# Isolated hydroxyls left by random pair condensation

## Problem

A model of a reconstructed basal surface of quartz, perpendicular to the $c$ axis, carries vicinal silanols in parallel chains. Each silanol has two neighbours in its own chain, and different chains do not react with one another. On annealing, neighbouring silanols condense,

$$
2\,{\equiv}\mathrm{Si{-}OH}\;\longrightarrow\;{\equiv}\mathrm{Si{-}O{-}Si}{\equiv}\;+\;\mathrm{H_2O}.
$$

The premises are:

- Every site carries an OH group at time $t=0$.
- Every pair of neighbouring OH groups condenses with the same rate constant $k$, whatever its surroundings. The constant counts events per intact pair and unit time.
- Water leaves the surface, the siloxane bridge does not reopen, and OH groups do not migrate.

The data are:

| Quantity | Value | Origin |
|---|---|---|
| Lattice constant $a$ of α-quartz at 298 K | 4.9137 Å | compiled value, Sutter 2016 |
| Silanols per rectangular surface cell $a\times\sqrt3\,a$ | 2 | assumed |
| Rate constant $k$ at the annealing temperature | 2 × 10⁻³ s$^{-1}$ | assumed |
| Annealing time $t_1$ | 600 s | given |
| Tolerance $\delta$ in part (d) | 1 % | given |
| Segment length $N$ in part (e) | 20 silanols | given |

The chains run along the cell edge of length $a$. All areas refer to the lattice at 298 K. Parts (a) to (d) treat the chains as infinitely long.

Find

- (a) the fraction and the areal density of OH groups that are finally stranded without an OH neighbour,
- (b) the number of water molecules released per area in the whole process,
- (c) the fraction of the initial OH groups present at $t_1$, and the fraction already isolated then,
- (d) the time at which the number of OH groups exceeds its final value by the fraction $\delta$,
- (e) the mean stranded fraction if each chain is cut into separate segments of $N$ silanols.

## Solution

### Formulas

Let $q$ be the number of neighbours of a site on a Bethe lattice, the infinite tree in which every site has $q$ neighbours. The stranded fraction is

$$
f_q=(q-1)^{-q/(q-2)}\quad(q>2),\qquad f_2=\lim_{q\to2}f_q=e^{-2}.
$$

For the chain, $q=2$, the fraction of sites that still carry OH at time $t$ is

$$
P_1(t)=\exp\!\left[-2\left(1-s\right)\right],\qquad s=e^{-kt},
$$

and the fraction of sites that carry an isolated OH is

$$
P_{\rm iso}(t)=P_1(t)\,(1-s)^2 .
$$

A separate segment of $N$ silanols finally keeps, on average,

$$
E_N=\sum_{j=0}^{N-1}(N-j)\,\frac{(-2)^j}{j!}
$$

OH groups. The proofs follow the numerical answers.

### Numerical answers

**(a) Stranded OH groups.** The cell has the area $\sqrt3\,a^2$ = 0.418 nm², so the initial density is

$\sigma_0 = 2/(\sqrt3\,a^2)$ = 4.78 nm$^{-2}$.

The stranded fraction is $f_2=e^{-2}$ = 0.135, and the stranded density is

$\sigma_{\rm f}=\sigma_0 f_2$ = 0.647 nm$^{-2}$.

The fraction follows from the kinetic premises and does not depend on $k$. The density also rests on the assumed occupation of the cell.

**(b) Released water.** Each condensation removes two OH groups and releases one water molecule. Hence

$n_{\rm w}=\tfrac12\sigma_0(1-f_2)$ = 2.07 nm$^{-2}$ = 2.07 × 10¹⁴ cm$^{-2}$.

**(c) State at $t_1$.** The exponent is $kt_1$ = (2 × 10⁻³ s$^{-1}$)(600 s) = 1.20, which gives $s$ = 0.301. Then

- $P_1(t_1)$ = 0.247 of the initial OH groups are present,
- $P_{\rm iso}(t_1)$ = 0.121 of the initial OH groups are present and isolated.

The difference, 0.126, is the fraction of sites whose OH group still has at least one OH neighbour.

How do the OH groups that can still react give way to stranded ones during annealing? The plot shows $P_1$, $P_{\rm iso}$ and their difference against time for the infinite chain with $k$ = 2 × 10⁻³ s$^{-1}$. The total falls and the isolated fraction rises towards the common final value $e^{-2}$ = 0.135, while the fraction with an OH neighbour decays to zero.

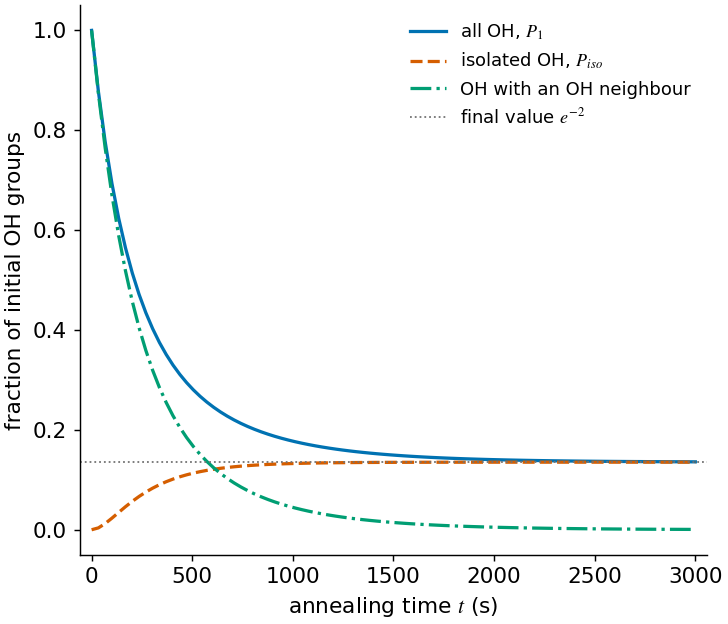

**(d) Approach to the final state.** The ratio of the present to the final number is $P_1(t)/f_2=e^{2s}$. Setting it equal to $1+\delta$ gives $s=\tfrac12\ln(1+\delta)$, and with $s=e^{-kt}$

$$
t_\delta=\frac1k\,\ln\frac{2}{\ln(1+\delta)} .
$$

The data give $t_\delta$ = 2650 s.

**(e) Finite segments.** For $N$ = 20 the sum gives $E_N$ = 2.98 stranded OH groups per segment, a fraction $E_N/N$ = 0.149. This is larger than the value for the infinite chain by the factor 1.10.

### Proof of the stranded fraction

**Rate equations.** Let $P_n(t)$ be the probability that all $n$ sites of a given connected cluster still carry OH. The cluster is part of a tree, so it has $n-1$ internal bonds. Its sites have $nq$ bond ends in total, of which $2(n-1)$ belong to internal bonds. The number of bonds leading out of the cluster is therefore

$$
nq-2(n-1)=n(q-2)+2 .
$$

An intact cluster is destroyed in two ways. One of its internal pairs can condense, each at rate $k$. Or a site of the cluster can condense with an outer neighbour, which requires that this neighbour also carries OH. Cluster and neighbour together form a connected cluster of $n+1$ sites. Hence

$$
\frac{dP_n}{dt}=-k\left\{(n-1)P_n+\left[n(q-2)+2\right]P_{n+1}\right\},\qquad P_n(0)=1 .
$$

**Reduction to two functions.** Try $P_n=P_1s^{\,n-1}$ with $s(0)=P_1(0)=1$. Division by $P_n$ and the identity $n(q-2)+2=q+(n-1)(q-2)$ give

$$
\frac{d\ln P_1}{dt}+(n-1)\frac{d\ln s}{dt}
=-kqs-(n-1)\,k\left[1+(q-2)s\right].
$$

This holds for every $n$ if

$$
\frac{d\ln P_1}{dt}=-kqs,\qquad
\frac{ds}{dt}=-ks\left[1+(q-2)s\right].
$$

The trial form thus satisfies all rate equations and all initial conditions.

**Uniqueness.** Let the probabilities at first depend on the shape of the cluster as well. The coefficients in the braces add up to $n(q-1)+1\le nq$, and every probability lies between 0 and 1. Repeated differentiation therefore bounds the $m$-th time derivative for a cluster of $n$ sites by

$$
(qk)^m\,n(n+1)\cdots(n+m-1).
$$

The Taylor series about any time $t_0$ then converges to the probability for $t\ge t_0$ and $qk(t-t_0)<1$, an interval that is the same for all clusters. Its coefficients follow from the probabilities at $t_0$. Step by step, the initial values fix the solution at all later times, so the solution found is the only one.

**Integration.** Separation of variables in the equation for $s$ gives

$$
\frac{s}{1+(q-2)s}=\frac{e^{-kt}}{q-1},
\qquad
s=\frac{e^{-kt}}{(q-1)-(q-2)e^{-kt}} .
$$

Dividing the equation for $\ln P_1$ by that for $s$ gives

$$
\frac{d\ln P_1}{ds}=\frac{q}{1+(q-2)s} .
$$

Integration from $s=1$, where $P_1=1$, yields for $q>2$

$$
P_1=\left[\frac{1+(q-2)s}{q-1}\right]^{q/(q-2)} .
$$

As $t\to\infty$, $s\to0$. The probability $P_2=P_1s$ of an intact pair vanishes, so every remaining OH group is stranded. Their fraction is $P_1$ at $s=0$, which is $f_q=(q-1)^{-q/(q-2)}$. For example, $f_3=1/8$ and $f_4=1/9$.

**The chain.** With $\varepsilon=q-2$,

$$
\ln f_q=-(2+\varepsilon)\,\frac{\ln(1+\varepsilon)}{\varepsilon}\;\longrightarrow\;-2
\qquad(\varepsilon\to0).
$$

The rate equations also hold directly at $q=2$. There $s=e^{-kt}$ and $d\ln P_1/ds=2$, so $P_1=e^{-2(1-s)}$, with the same final value $e^{-2}$.

### Proof for the isolated groups at finite time

In a chain, an OH group is isolated if neither neighbour carries OH. From the probability $P_1$ that the site carries OH, subtract the probability $P_2$ for each of the two neighbours. The case in which both neighbours carry OH has then been subtracted twice, so $P_3$ is added once:

$$
P_{\rm iso}=P_1-2P_2+P_3=P_1(1-2s+s^2)=P_1(1-s)^2 .
$$

Its time derivative is

$$
\frac{dP_{\rm iso}}{dt}=2kP_1s^2(1-s)=2k(P_3-P_4)\ge0 .
$$

The right-hand side describes the elementary step. An OH group with one reacted neighbour becomes isolated when its other neighbour condenses with the next OH group along the chain. The factor 2 counts the two directions.

### Proof for finite segments

In a segment of $n\ge2$ silanols, the first condensation strikes each of the $n-1$ pairs with equal probability. It leaves two independent segments of $i$ and $n-2-i$ silanols, where $i=0,\dots,n-2$. The mean final numbers of OH groups therefore obey

$$
(n-1)E_n=2\sum_{i=0}^{n-2}E_i,\qquad E_0=0,\quad E_1=1 .
$$

Define $G(x)=\sum_{n\ge0}E_nx^n$ for $|x|<1$. Multiplying the recursion by $x^n$ and summing over $n$ gives

$$
xG'-G=\frac{2x^2}{1-x}\,G,
\qquad
\frac{G'}{G}=\frac1x-2+\frac{2}{1-x}.
$$

The solution with $E_1=1$ is

$$
G(x)=\frac{x}{(1-x)^2}\,e^{-2x}.
$$

Since $x/(1-x)^2=\sum_{m\ge1}m\,x^m$, multiplication by the series of $e^{-2x}$ gives the stated sum for $E_N$.

Division by $N$ gives

$$
\frac{E_N}{N}=\sum_{j=0}^{N-1}\frac{(-2)^j}{j!}-\frac1N\sum_{j=1}^{N-1}\frac{(-2)^j}{(j-1)!}.
$$

The second sum is bounded in magnitude by $2e^2$, so its contribution vanishes as $N\to\infty$. The first sum tends to $e^{-2}$. The finite segments thus lead to the stranded fraction of the infinite chain by a second route.